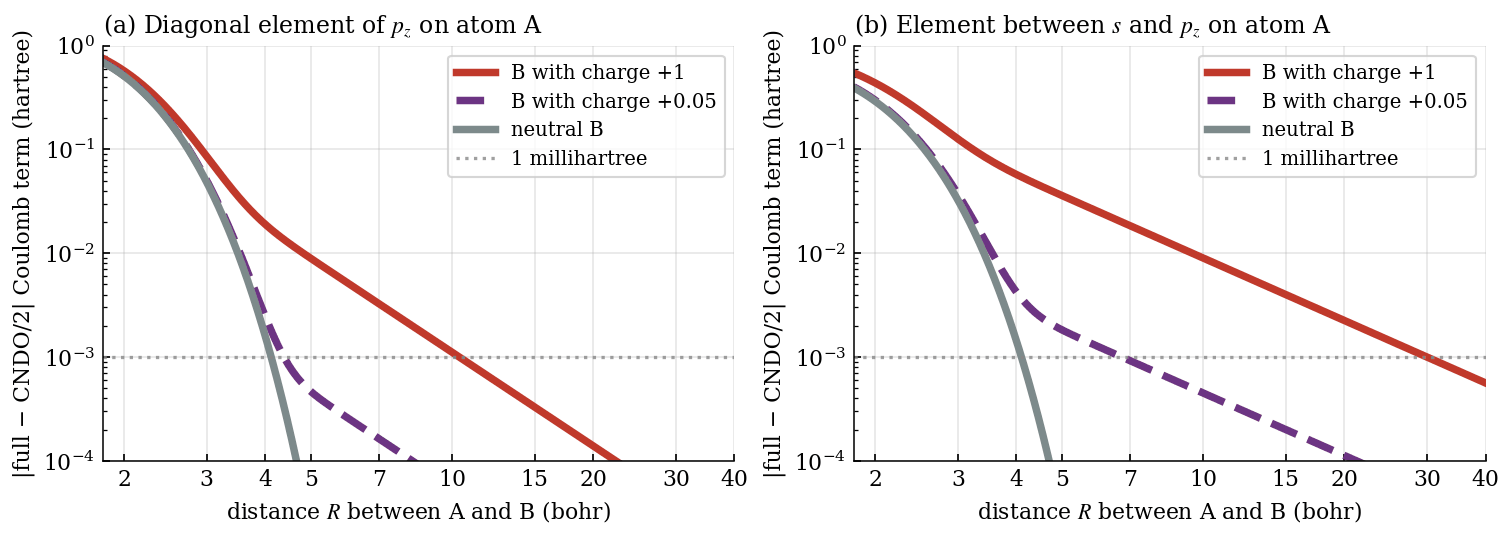

In the 1960s, CNDO/2 made molecular calculations affordable by basing Coulomb terms between atoms on total populations alone. That economy is still useful if full Coulomb integrals are kept for near neighbours and CNDO/2 terms are used beyond a switching radius. The figure helps to set that radius for a model atom A facing a spherical atom B, both with Gaussian orbitals.

Suppose each neighbour may cause an error of at most 1 millihartree in either matrix element. For neutral B, both panels allow a switch just above 4 bohr, where the charge clouds barely penetrate each other. For a charged B, panel (b) decides. The product of $s$ and $p_z$ is a dipole, which CNDO/2 discards although it feels B's field, so the error falls only as $q/R^2$, with $q$ the charge of B and $R$ the distance. In panel (a) the missing part is a quadrupole, and the error falls as $q/R^3$.

Take the radius where the red curve in (b) meets the dotted line and multiply it by $\sqrt q$. A charge of $+0.25$, not drawn, needs half the red radius, about 15 bohr. For $+0.05$ the factor is 0.22, which the dashed crossing confirms.

Use the largest atomic charge you expect, but never go below the neutral radius. If B has its own dipole, even neutral B needs a larger one.